\section*{Question}

A gallium arsenide type crystal has different on-site levels on its cations and anions. It is described by a tight-binding model with real atomic orbitals $i$, each centred on one atom. The Hamiltonian matrix $H$ and the overlap matrix $S$ of a periodic supercell are real and symmetric, $S$ is positive definite, and $S_{ii}=1$. Two different orbitals on the same atom have $H_{ij}=S_{ij}=0$. The on-site level in the crystal is $\varepsilon_i=H_{ii}$, and the free-atom level is $\varepsilon_i^0$. Orbital $i$ holds $N_i$ electrons in the free atom. The supercell is neutral, with $N=\sum_i N_i$ electrons.

The total energy is $E_{\rm tot}=E_{\rm band}+E_{\rm rep}$. Here $E_{\rm rep}$ depends on the atomic positions alone and vanishes for separated atoms, whose energy is $\sum_i N_i\varepsilon_i^0$. The binding energy is $E_B=E_{\rm tot}-\sum_i N_i\varepsilon_i^0$, so a bound crystal has $E_B<0$.

\begin{enumerate}
\item[(a)] Partition $E_B$ into bond, promotion, on-site shift and repulsive terms by matrix algebra. Find how the terms respond to $H\to H+cS$, with $c$ a constant energy.
\item[(b)] Derive the same results from the scaling and the derivatives of the band energy.
\item[(c)] State what each route assumes.
\item[(d)] Evaluate the partition for a model crystal with one two-electron bond per nearest-neighbour pair.
\end{enumerate}

\section*{Result to be derived}

\begin{equation}
E_B=E_{\rm bond}+E_{\rm prom}+E_{\rm shift}+E_{\rm rep},
\label{result}
\end{equation}
\begin{equation}
E_{\rm bond}=\sum_{i\ne j}\rho_{ji}\,(H_{ij}-\varepsilon_iS_{ij}),
\label{bond}
\end{equation}
\begin{equation}
E_{\rm prom}=\sum_i(q_i-N_i)\,\varepsilon_i^0,\qquad
E_{\rm shift}=\sum_i q_i\,(\varepsilon_i-\varepsilon_i^0).
\label{prom}
\end{equation}
The density matrix $\rho$ includes both spins, and $q_i=(S\rho)_{ii}$ is the Mulliken population. If $\varepsilon_i=\varepsilon_i^0$ for every orbital, $E_{\rm shift}=0$ and three terms remain: bond, promotion and repulsion.

\section*{(a) First derivation: matrix algebra}

The crystal states obey
\begin{equation}
Hc_n=E_nSc_n,\qquad c_m^{T}Sc_n=\delta_{mn}.
\label{eig}
\end{equation}
With occupations $f_n$ between 0 and 2, define $\rho=\sum_n f_n c_nc_n^{T}$. Multiplying the eigenvalue equation by $f_nc_n^{T}$ from the left and summing over $n$ gives
\begin{equation}
E_{\rm band}=\sum_n f_nE_n=\sum_{ij}\rho_{ji}H_{ij}.
\label{trace}
\end{equation}
The normalisation gives the electron count in the same way:
\begin{equation}
N=\sum_n f_n=\sum_{ij}\rho_{ji}S_{ij}=\sum_i q_i .
\label{count}
\end{equation}

Now subtract and add $\varepsilon_iS_{ij}$ in every term of (\ref{trace}):
\begin{equation}
E_{\rm band}=\sum_{ij}\rho_{ji}(H_{ij}-\varepsilon_iS_{ij})
+\sum_i\varepsilon_i\sum_jS_{ij}\rho_{ji}.
\end{equation}
In the first sum the terms with $i=j$ vanish, because $H_{ii}=\varepsilon_i$ and $S_{ii}=1$. What remains is (\ref{bond}). In the second sum the inner sum over $j$ is $q_i$. Hence
\begin{equation}
E_{\rm band}=E_{\rm bond}+\sum_i q_i\varepsilon_i .
\label{bandsplit}
\end{equation}
Subtract the free-atom energy and write $\varepsilon_i=\varepsilon_i^0+(\varepsilon_i-\varepsilon_i^0)$:
\begin{equation}
E_{\rm band}-\sum_iN_i\varepsilon_i^0
=E_{\rm bond}+\sum_i(q_i-N_i)\varepsilon_i^0
+\sum_iq_i(\varepsilon_i-\varepsilon_i^0).
\label{difference}
\end{equation}
Adding $E_{\rm rep}$ gives (\ref{result}).

The weights in (\ref{prom}) belong together. If the promotion term is defined with the crystal levels, as $\sum_i(q_i-N_i)\varepsilon_i$, the shift term becomes $\sum_iN_i(\varepsilon_i-\varepsilon_i^0)$. The sum of the two terms is the same in both conventions.

\subsection*{Shift of the energy zero}

From (\ref{eig}), $(H+cS)c_n=(E_n+c)Sc_n$. The eigenvectors and the order of the levels are unchanged, so filling at fixed $N$ gives the same $f_n$, $\rho$ and $q_i$. By (\ref{count}), $E_{\rm band}$ changes by $cN$. The on-site level becomes $\varepsilon_i+c$, and therefore
\begin{equation}
H_{ij}+cS_{ij}-(\varepsilon_i+c)S_{ij}=H_{ij}-\varepsilon_iS_{ij}.
\label{invariance}
\end{equation}
Thus $E_{\rm bond}$ is invariant.

If the free-atom levels are held fixed, $E_{\rm shift}$ takes up the change $cN$. If they are moved by $c$ as well, $E_{\rm shift}$ is unchanged, and $E_{\rm prom}$ changes by $c\sum_i(q_i-N_i)=0$. A common change of the energy zero therefore leaves $E_B$ unchanged.

\section*{(b) Second derivation: scaling and derivatives}

Let the lowest $N/2$ states be doubly occupied and separated by a gap from the empty ones. Introduce hopping parameters $\beta_{ij}=\beta_{ji}$ for $i\ne j$ through
\begin{equation}
H_{ij}=\beta_{ij}+\tfrac12(\varepsilon_i+\varepsilon_j)S_{ij},
\label{param}
\end{equation}
and set $\beta_{ii}=0$, so that (\ref{param}) also reproduces $H_{ii}=\varepsilon_i$. At fixed $S$ and $N$, the band energy is a function $E_{\rm band}(\varepsilon,\beta)$.

\subsection*{Scaling}

Multiplying all $\varepsilon_i$ and $\beta_{ij}$ by $\lambda>0$ multiplies $H$ by $\lambda$. Every eigenvalue is multiplied by $\lambda$, and the order of the levels is kept. Hence $E_{\rm band}(\lambda\varepsilon,\lambda\beta)=\lambda E_{\rm band}(\varepsilon,\beta)$. Differentiation at $\lambda=1$ gives Euler's relation
\begin{equation}
E_{\rm band}=\sum_i\varepsilon_i\frac{\partial E_{\rm band}}{\partial\varepsilon_i}
+\sum_{i<j}\beta_{ij}\frac{\partial E_{\rm band}}{\partial\beta_{ij}} .
\label{euler}
\end{equation}

\subsection*{Derivatives}

Let the columns of $C$ span the occupied space, with $C^{T}SC=1$. The gap allows $C$ to be chosen as a smooth function of the parameters. Since the occupied space is invariant, $HC=SC\Lambda$ with $\Lambda=C^{T}HC$ symmetric, and $E_{\rm band}=2\,{\rm Tr}\,\Lambda$. A small change of $H$ at fixed $S$ gives
\begin{equation}
dE_{\rm band}=2\,{\rm Tr}(C^{T}dH\,C)+4\,{\rm Tr}(\Lambda C^{T}S\,dC).
\end{equation}
Differentiating $C^{T}SC=1$ shows that $C^{T}S\,dC$ is antisymmetric. Its product with the symmetric matrix $\Lambda$ has zero trace, so
\begin{equation}
dE_{\rm band}={\rm Tr}(\rho\,dH),\qquad \rho=2CC^{T}.
\label{hf}
\end{equation}

By (\ref{param}), a change $d\varepsilon_i$ alters the diagonal element $H_{ii}$ by $d\varepsilon_i$ and each of $H_{ij}$ and $H_{ji}$, $j\ne i$, by $\frac12S_{ij}\,d\varepsilon_i$. A change $d\beta_{ij}$ alters $H_{ij}$ and $H_{ji}$ equally. Therefore
\begin{equation}
\frac{\partial E_{\rm band}}{\partial\varepsilon_i}
=\rho_{ii}+\sum_{j\ne i}S_{ij}\rho_{ji}=q_i,\qquad
\frac{\partial E_{\rm band}}{\partial\beta_{ij}}=2\rho_{ij}.
\label{derivatives}
\end{equation}
The Mulliken population is thus the response of the band energy to its on-site level at fixed $\beta$ and $S$. Inserting (\ref{derivatives}) into (\ref{euler}) gives
\begin{equation}
E_{\rm band}=\sum_iq_i\varepsilon_i+\sum_{i\ne j}\rho_{ji}\beta_{ij}.
\label{eulersplit}
\end{equation}
Exchanging the names $i$ and $j$ in half of the overlap term, with $\rho$ and $S$ symmetric, gives
\begin{equation}
\sum_{i\ne j}\rho_{ji}\,\tfrac12(\varepsilon_i+\varepsilon_j)S_{ij}
=\sum_{i\ne j}\rho_{ji}\,\varepsilon_iS_{ij}.
\end{equation}
The last sum in (\ref{eulersplit}) is therefore $E_{\rm bond}$ of (\ref{bond}). Subtracting $\sum_iN_i\varepsilon_i^0$, separating $\varepsilon_i$ into its free-atom value and its shift, and adding $E_{\rm rep}$ gives (\ref{result}).

\subsection*{Shift of the energy zero}

Replacing every $\varepsilon_i$ by $\varepsilon_i+c$ at fixed $\beta$ replaces $H$ by $H+cS$. Each of the $N$ electrons gains $c$:
\begin{equation}
E_{\rm band}(\varepsilon+c,\beta)=E_{\rm band}(\varepsilon,\beta)+cN .
\end{equation}
The added term does not depend on $\beta$, so the derivatives $2\rho_{ij}$ are unchanged. Since $\beta_{ij}$ is unchanged too, $E_{\rm bond}=\sum_{i\ne j}\rho_{ji}\beta_{ij}$ is invariant.

\section*{(c) What each route assumes}

\textbf{Both routes} use real symmetric $H$ and $S$, normalised orbitals, and the stated total energy with a repulsion that depends on positions alone.

\textbf{The first route} requires the same $\rho$ in the band energy and in the populations. The step from (\ref{trace}) to (\ref{bandsplit}) uses no eigenvector property, gap or integer filling. The shift argument also uses filling by level order at fixed $N$.

\textbf{The second route} requires double occupation of the lowest states, a gap above them, and $\varepsilon$ and $\beta$ varied independently at fixed $S$. In return it obtains the populations and density-matrix elements as energy derivatives.

\section*{(d) Evaluation for a model crystal}

The following is a zinc-blende model with trivalent cations $c$ and pentavalent anions $a$; its energies are the model's. The free atoms have configurations $s^2p^1$ and $s^2p^3$. The assumed free-atom levels are $\varepsilon_s^c=-11$\,eV, $\varepsilon_p^c=-5$\,eV, $\varepsilon_s^a=-18$\,eV and $\varepsilon_p^a=-8$\,eV.

In the crystal each atom carries four orthonormal $sp^3$ hybrids of level $\varepsilon=(\varepsilon_s+3\varepsilon_p)/4$. Each hybrid couples to one hybrid of a neighbour, with assumed $H_{ca}=-6.5$\,eV and $S_{ca}=0.2$. All other off-diagonal elements are zero. Each bond holds two electrons and has an assumed repulsion of 2.5\,eV.

Define
\begin{equation}
\bar\varepsilon=\frac{\varepsilon_c+\varepsilon_a}{2},\quad
\Delta=\frac{\varepsilon_c-\varepsilon_a}{2},\quad
\beta=H_{ca}-\bar\varepsilon S_{ca}.
\end{equation}
With $E=\bar\varepsilon+x$, the secular equation $(\varepsilon_c-E)(\varepsilon_a-E)=(H_{ca}-ES_{ca})^2$ becomes
\begin{equation}
(1-S_{ca}^2)x^2+2\beta S_{ca}x-(\Delta^2+\beta^2)=0 .
\end{equation}
Its lower root gives the occupied level
\begin{equation}
E_-=\bar\varepsilon-\frac{\beta S_{ca}+W}{1-S_{ca}^2},\qquad
W=\sqrt{\beta^2+(1-S_{ca}^2)\Delta^2}.
\label{root}
\end{equation}
Applying (\ref{derivatives}) to the bond energy $2E_-$ gives
\begin{equation}
q_c=1-\frac{\Delta}{W},\qquad q_a=1+\frac{\Delta}{W},\qquad
\rho_{ca}=-\frac{S_{ca}+\beta/W}{1-S_{ca}^2}.
\label{populations}
\end{equation}
The values are $q_c=0.614$, $q_a=1.39$ and $\rho_{ca}=0.756$. Each cation has therefore lost $3-4q_c=0.543$ electrons to the anions.

The hybrids of one atom have equal populations and no cross terms in $S\rho$. Hence its $s$ orbital holds $q$ electrons and its three $p$ orbitals hold $3q$. The shift term per atom is $q(4\varepsilon-\varepsilon_s-3\varepsilon_p)=0$. The promotion terms are
\begin{equation}
E_{\rm prom}^c=(q_c-2)\varepsilon_s^c+(3q_c-1)\varepsilon_p^c,\qquad
E_{\rm prom}^a=(q_a-2)\varepsilon_s^a+(3q_a-3)\varepsilon_p^a .
\end{equation}
A formula unit has four bonds, so $E_{\rm bond}=8\rho_{ca}\beta$.

\begin{center}
\begin{tabular}{lr}
\hline
Term per formula unit & Energy (eV)\\
\hline
$E_{\rm bond}$ & $-29.033$\\
$E_{\rm prom}$, cation & $11.030$\\
$E_{\rm prom}$, anion & $1.798$\\
$E_{\rm rep}$ & $10.000$\\
\hline
$E_B$ & $-6.205$\\
\hline
\end{tabular}
\end{center}

As a check, the band energy is $8E_-=-103.205$\,eV and the free-atom energy is $-87.000$\,eV. Their difference, $-16.205$\,eV, equals $E_{\rm bond}+E_{\rm prom}$. The model crystal is bound because the bond term outweighs the positive promotion and repulsive terms.

How strong must the coupling be for the crystal to bind? The figure shows the terms per formula unit against $H_{ca}$, with the atomic levels, $S_{ca}=0.2$ and the repulsion of 2.5\,eV per bond held fixed. As the coupling strengthens, towards the left, the promotion energy rises but the bond term falls faster, and $E_B$ becomes negative below $H_{ca}=-5.45$\,eV.

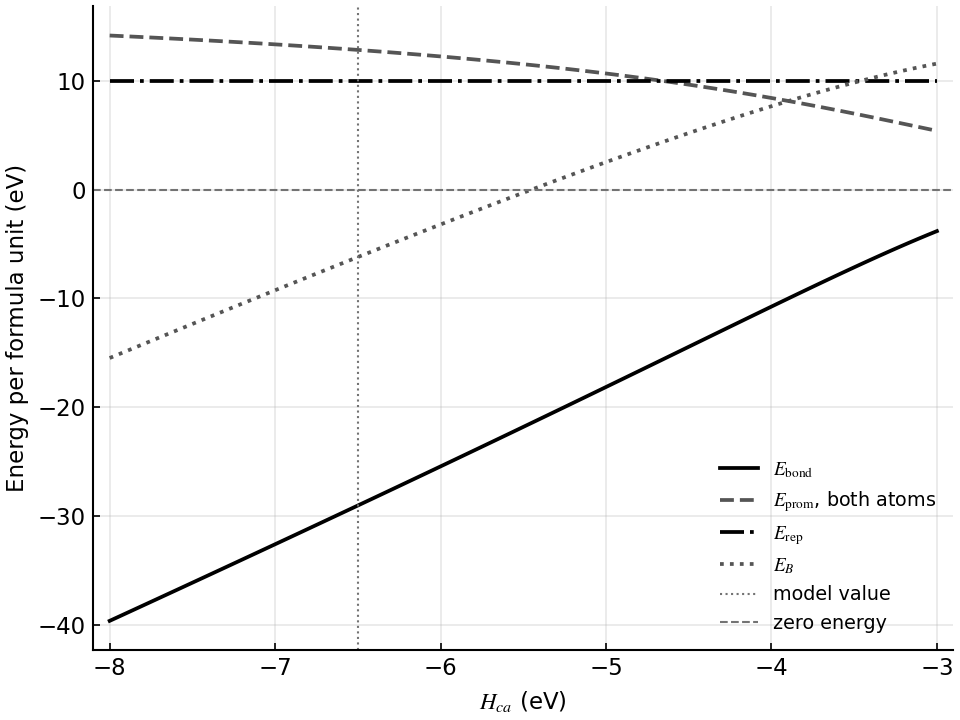

